# Noise penalty of a finite flat-field calibration

I divide an image by an average of flat fields, and both carry shot noise. I want the relative noise of the quotient, its growth over division by a perfectly known response, and the number of flat-field electrons that keeps this growth below a chosen fraction $\varepsilon$. The sensor is a line sensor scanning a wafer, and I average the corrected scan over several rows.

## Premises and conventions

I consider one pixel of the line. Its response relative to the nominal pixel is $g>0$. I assume the following.

1. The response is linear, and $g$ is the same in the image and in the flats. Offsets have been subtracted without error. Read noise and dark charge are set to zero.
2. The electron numbers collected in different exposures and in different pixels are independent Poisson variables. This is what I mean by the shot-noise limit.
3. The image consists of $R$ rows, each one exposure of the same physical pixel. The scene is uniform along the scan over these rows, so each row has the mean $gs$, where $s$ is the mean for the nominal pixel.
4. The calibration consists of $M$ flats, each one exposure under uniform and constant light. Each has the mean $F=gf$ in this pixel, where $f$ is the mean for the nominal pixel.

All signals are counted in electrons. I define

$$
S=Rgs,\qquad \Lambda=MF=Mgf .
$$

Thus $S$ is the mean number of electrons summed over the averaged rows. The row average itself has the mean $S/R$, but its relative variance is that of the sum, $1/S$. When I speak of a signal $S$ after row averaging, I mean this sum. By contrast, $F$ belongs to one flat, and $\Lambda$ to all flats together.

"Relative variance" means variance divided by the square of the mean, and "relative noise" is its square root. The averages run over repetitions of the whole procedure, with new flats and a new image each time.

## Reduction to two Poisson counts

Let $N_r$ be the electron number in row $r$, and let $T$ be the sum over all flats. The average flat is $T/M$. With a fixed scale constant $c$, common to all pixels, the corrected row average is

$$
C=\frac1R\sum_{r=1}^{R}\frac{c\,N_r}{T/M}
=\frac{cM}{R}\,\frac{N}{T},\qquad N=\sum_{r=1}^{R}N_r .
$$

The divisor is the same in every row, so it can be taken out of the sum. It therefore makes no difference whether I average before or after the division.

A sum of independent Poisson variables is a Poisson variable whose mean is the sum of the means. Hence $N$ has the mean $S$, $T$ has the mean $\Lambda$, and the two are independent. The factor $cM/R$ cancels from any relative variance, which leaves the quotient

$$
q=\frac NT .
$$

The ratio of the two means is $S/\Lambda=Rs/(Mf)$. The response $g$ has dropped out, and this is the purpose of the correction.

One case has to be excluded. With probability $e^{-\Lambda}$ the flats contain no electron in this pixel, and the quotient is undefined. I reject such a calibration, so all averages below are taken under the condition $T\ge1$.

## First look: small fluctuations

I write $N=S(1+a)$ and $T=\Lambda(1+b)$. The relative fluctuations $a$ and $b$ have zero mean before the rejection, and variances $1/S$ and $1/\Lambda$, because the variance of a Poisson variable equals its mean. To first order in $a$ and $b$,

$$
q=\frac S\Lambda\,\frac{1+a}{1+b}\approx\frac S\Lambda\,(1+a-b).
$$

Since $a$ and $b$ are independent, the variance of $a-b$ is the sum of the two variances:

$$
\frac1S+\frac1\Lambda .
$$

The minus sign in front of $b$ does not matter, because the variance contains its square. This step dropped products such as $ab$ and $b^2$. To learn what they contribute, I now compute the moments of $q$ without linearising.

## Separating image and calibration

Let $\mu_k$ be the average of $T^{-k}$ under the condition $T\ge1$. By independence, the moments of $q$ are products. With $\langle N\rangle=S$ and $\langle N^2\rangle=S^2+S$,

$$
\langle q\rangle=S\mu_1,\qquad \langle q^2\rangle=(S^2+S)\,\mu_2 .
$$

The relative variance of $q$ is therefore

$$
V=\frac{\langle q^2\rangle}{\langle q\rangle^2}-1
=\left(1+\frac1S\right)\frac{\mu_2}{\mu_1^2}-1 .
$$

I introduce the relative variance of $1/T$,

$$
v=\frac{\mu_2}{\mu_1^2}-1,
$$

and obtain

$$
V=\frac1S+v+\frac vS .
$$

No approximation has entered so far. What remains is $v$, which depends on the flats through $\Lambda$ alone.

## Inverse moments of the flat-field sum

Negative powers of a Poisson variable are awkward to average, but the following products are easy:

$$
D_k=\frac{1}{(T+1)(T+2)\cdots(T+k)},\qquad D_0=1 .
$$

Since $t!\,(t+1)\cdots(t+k)=(t+k)!$, the sum over $t\ge1$ is

$$
\sum_{t=1}^{\infty}e^{-\Lambda}\frac{\Lambda^t}{t!}D_k(t)
=\Lambda^{-k}\sum_{t=1}^{\infty}e^{-\Lambda}\frac{\Lambda^{t+k}}{(t+k)!}
=\Lambda^{-k}\left(1-e^{-\Lambda}\sum_{j=0}^{k}\frac{\Lambda^j}{j!}\right).
$$

The conditional average follows on division by $1-e^{-\Lambda}$. For large $\Lambda$ it equals $\Lambda^{-k}$, up to terms that carry a factor $e^{-\Lambda}$ and so vanish faster than any power of $1/\Lambda$.

Next I expand $1/T$ in the $D_k$. From

$$
\frac1T-\frac1{T+k+1}=\frac{k+1}{T(T+k+1)}
$$

and $D_{k+1}=D_k/(T+k+1)$, I get the recursion

$$
\frac{D_k}{T}=D_{k+1}+(k+1)\frac{D_{k+1}}{T}.
$$

Starting from $k=0$ and using it three times gives

$$
\frac1T=D_1+D_2+2D_3+6\,\frac{D_3}{T}.
$$

For the second inverse power I divide this line by $T$ and apply the recursion to each term until $D_4$ is reached:

$$
\begin{aligned}
\frac{D_1}{T}&=D_2+2D_3+6D_4+24\frac{D_4}{T},\\
\frac{D_2}{T}&=D_3+3D_4+12\frac{D_4}{T},\\
2\frac{D_3}{T}&=2D_4+8\frac{D_4}{T},\\
6\frac{D_3}{T^2}&=6\frac{D_4}{T}+24\frac{D_4}{T^2}.
\end{aligned}
$$

The sum of the four lines is

$$
\frac1{T^2}=D_2+3D_3+11D_4+50\frac{D_4}{T}+24\frac{D_4}{T^2}.
$$

The remainders are under control. For $T\ge1$ we have $T+k+1\le(k+2)T$, and therefore

$$
\frac{D_k}{T}\le(k+2)\,D_{k+1}.
$$

So the average of $D_3/T$ is at most of order $\Lambda^{-4}$, and that of $D_4/T$ at most of order $\Lambda^{-5}$. Since $1/T^2\le1/T$ for $T\ge1$, the last remainder obeys the same bound as the one before it.

Taking averages term by term, I find

$$
\mu_1=\frac1\Lambda\left[1+\frac1\Lambda+\frac2{\Lambda^2}+O(\Lambda^{-3})\right],
$$

$$
\mu_2=\frac1{\Lambda^2}\left[1+\frac3\Lambda+\frac{11}{\Lambda^2}+O(\Lambda^{-3})\right].
$$

The square of the first bracket is $1+2/\Lambda+5/\Lambda^2+O(\Lambda^{-3})$. I write the ratio of the brackets as $1+\alpha/\Lambda+\beta/\Lambda^2$ and compare coefficients:

$$
3=2+\alpha,\qquad 11=5+2\alpha+\beta .
$$

This gives $\alpha=1$ and $\beta=4$, and hence

$$
v=\frac1\Lambda+\frac4{\Lambda^2}+O(\Lambda^{-3}).
$$

As a check on the coefficients, I summed the Poisson series numerically for a model pixel with a flat-field total of 100.0 electrons. The sum gives $v$ = 0.01042, and the two written terms give 0.01040.

## Relative variance of the corrected image

Inserting $v$ into $V=1/S+v+v/S$ yields

$$
V=\frac1S+\frac1\Lambda+\frac1{S\Lambda}+\frac4{\Lambda^2}+\dots
$$

Now let $S$ and $\Lambda$ grow at a fixed ratio $r=S/\Lambda$. The first two terms fall as $1/S$. The next two fall as $1/S^2$, and the omitted ones faster still. To leading order in this limit,

$$
\boxed{\,V=\frac1S+\frac1{MF}\,}
$$

which agrees with the first look.

If the flats have unequal means $F_j$, the derivation is unchanged with $\Lambda=\sum_jF_j$, since $T$ is then still a Poisson variable. What counts is the total number of electrons in the calibration, and $M$ and $F$ enter through their product.

## Growth of the noise

The reference is division by a perfectly known response. It is reached for $\Lambda\to\infty$, where $v\to0$ and $V\to1/S$. The factor by which the finite calibration raises the relative noise is

$$
K=\sqrt{SV}=\sqrt{1+(S+1)v}.
$$

With $v=r/S+4r^2/S^2+O(S^{-3})$ this becomes

$$
K^2=1+r+\frac{r+4r^2}{S}+O(S^{-2}).
$$

To leading order,

$$
\boxed{\,K=\sqrt{1+\frac{S}{MF}}\,}
$$

In terms of the nominal pixel, $S/(MF)=Rs/(Mf)$. Pixels of different response thus share the same factor $K$ to this order, although their values of $S$ differ.

A simple case fixes the scale. If the flats contain as many electrons in total as the image, $MF=S$, the noise rises by $\sqrt2$. Half of the variance then comes from the calibration.

## Electrons needed for a given penalty

I call $K-1$ the penalty and require it to stay below $\varepsilon>0$:

$$
\sqrt{1+\frac{S}{MF}}<1+\varepsilon .
$$

Both sides are positive, so squaring preserves the inequality:

$$
\frac{S}{MF}<2\varepsilon+\varepsilon^2 .
$$

Solving for the number of flat-field electrons gives

$$
\boxed{\,MF>\frac{S}{\varepsilon(2+\varepsilon)}\,}
$$

For small $\varepsilon$ the right-hand side approaches $S/(2\varepsilon)$. This simpler value lies on the safe side, because $\varepsilon(2+\varepsilon)>2\varepsilon$. The ratio of the simple value to the threshold is

$$
\frac{S/(2\varepsilon)}{S/[\varepsilon(2+\varepsilon)]}=1+\frac\varepsilon2 ,
$$

so the rule $MF=S/(2\varepsilon)$ asks for a fraction $\varepsilon/2$ more electrons than the threshold.

## Why row averaging makes the calibration harder

The total variance hides a difference between its two parts. Suppose I keep one set of flats, so that $T$ is fixed, and repeat the image. Then $q$ has the mean $S/T$ and the variance $S/T^2$. By the law of total variance, $V$ splits into the average of this variance and the variance of this mean, each divided by $\langle q\rangle^2=S^2\mu_1^2$:

$$
\frac{S\mu_2}{S^2\mu_1^2}=\frac{1+v}{S},\qquad
\frac{S^2(\mu_2-\mu_1^2)}{S^2\mu_1^2}=v .
$$

Their sum is again $V$. The first part changes from image to image. The second is a pattern frozen into the data for as long as the same flats are in use.

With $S=Rgs$, the first part falls as $1/R$ when I average more rows. The second part does not contain $R$. For $R\to\infty$ the relative variance therefore tends to $v$, which is $1/(MF)$ to leading order, and not to zero. In the scan this remainder appears as stripes along the scan direction, since each pixel carries its own error through all rows.

How much does averaging more rows still gain when the flats stay the same? The relative noise is plotted to leading order, in units of $1/\sqrt{MF}$, against $S/(MF)$, which grows in proportion to $R$ at fixed $gs$ and $MF$. It follows the shot noise of the image while $S$ is well below $MF$, and levels off at the calibration floor once $S$ is well above $MF$.

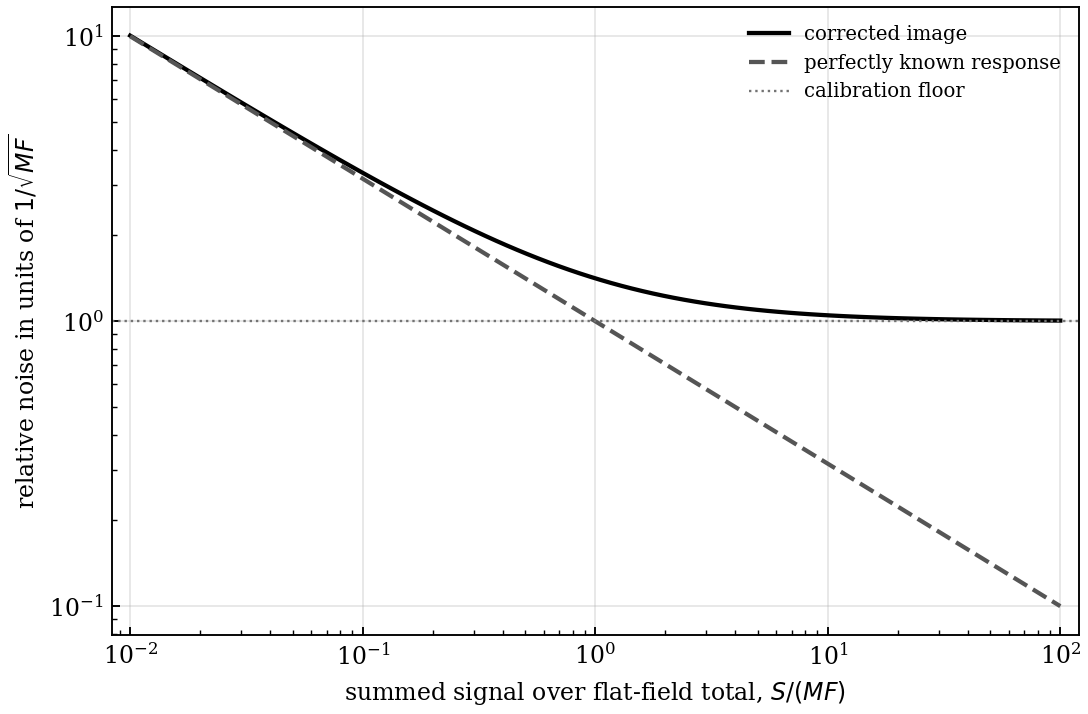

The requirement on the flats shows the same thing:

$$
MF>\frac{R\,gs}{\varepsilon(2+\varepsilon)} .
$$

The number of calibration electrons has to grow in proportion to the number of averaged rows. Had I inserted the signal of a single row for $S$, I would have underestimated the need by the factor $R$.

## Two ways to see the terms in data

**Across the pixels.** I take $P$ pixels of equal response under a uniform scene. Their corrected values are independent and identically distributed, because each pixel has its own image counts and its own flat-field counts. The sample variance with the divisor $P-1$ is an unbiased estimate of the variance of one of them. Divided by the squared mean, its expected value is $V$. A single corrected row average thus shows both terms as a spread from pixel to pixel.

**Between two images.** I take two row averages $q_1=N_1/T$ and $q_2=N_2/T$ of the same uniform scene, corrected with the same flats. Their difference has zero mean. Since $\langle(N_1-N_2)^2\rangle=S+S$, its variance relative to the squared mean signal is

$$
2\,\frac{S\mu_2}{S^2\mu_1^2}=\frac{2(1+v)}{S}.
$$

With an independent set of flats for each image, the relative variance of the difference is twice $V$. The excess is

$$
2\left(V-\frac{1+v}{S}\right)=2v ,
$$

which is $2/(MF)$ to leading order. The difference of two images with common flats is therefore blind to the frozen pattern, and a noise measurement based on it misses the calibration term.

## Illustration: a wafer-inspection line sensor

The row-averaged signal is $S$ = 100000 electrons, summed over the averaged rows as defined above. I choose a permitted penalty of $\varepsilon$ = 0.01. For the model sensor I assume flats with $F$ = 30000 electrons each.

The threshold $S/[\varepsilon(2+\varepsilon)]$ is 4.975 × 10⁶ electrons. Divided by $F$ and rounded up to a whole number, it gives $M$ = 166 flats, with a total of $MF$ = 4.980 × 10⁶ electrons.

| Quantity | Value |
|---|---|
| Relative noise with a perfectly known response | 0.3162 % |
| Relative noise with 166 flats | 0.3194 % |
| Penalty with 166 flats | 0.009990 |
| Penalty with one flat fewer | 0.01005 |
| Noise factor $K$ with a single flat | 2.08 |

The penalty lies below the permitted value with 166 flats and above it with one fewer. The simpler rule $MF=S/(2\varepsilon)$ leads to 167 flats.

Finally, I check the terms left out of the leading order. Using $K^2=1+(S+1)v$ with $v=1/\Lambda+4/\Lambda^2$ raises the penalty by 1.1 × 10⁻⁷, and it stays below the permitted value. For this model sensor, 166 flats of 30000 electrons each therefore meet the requirement.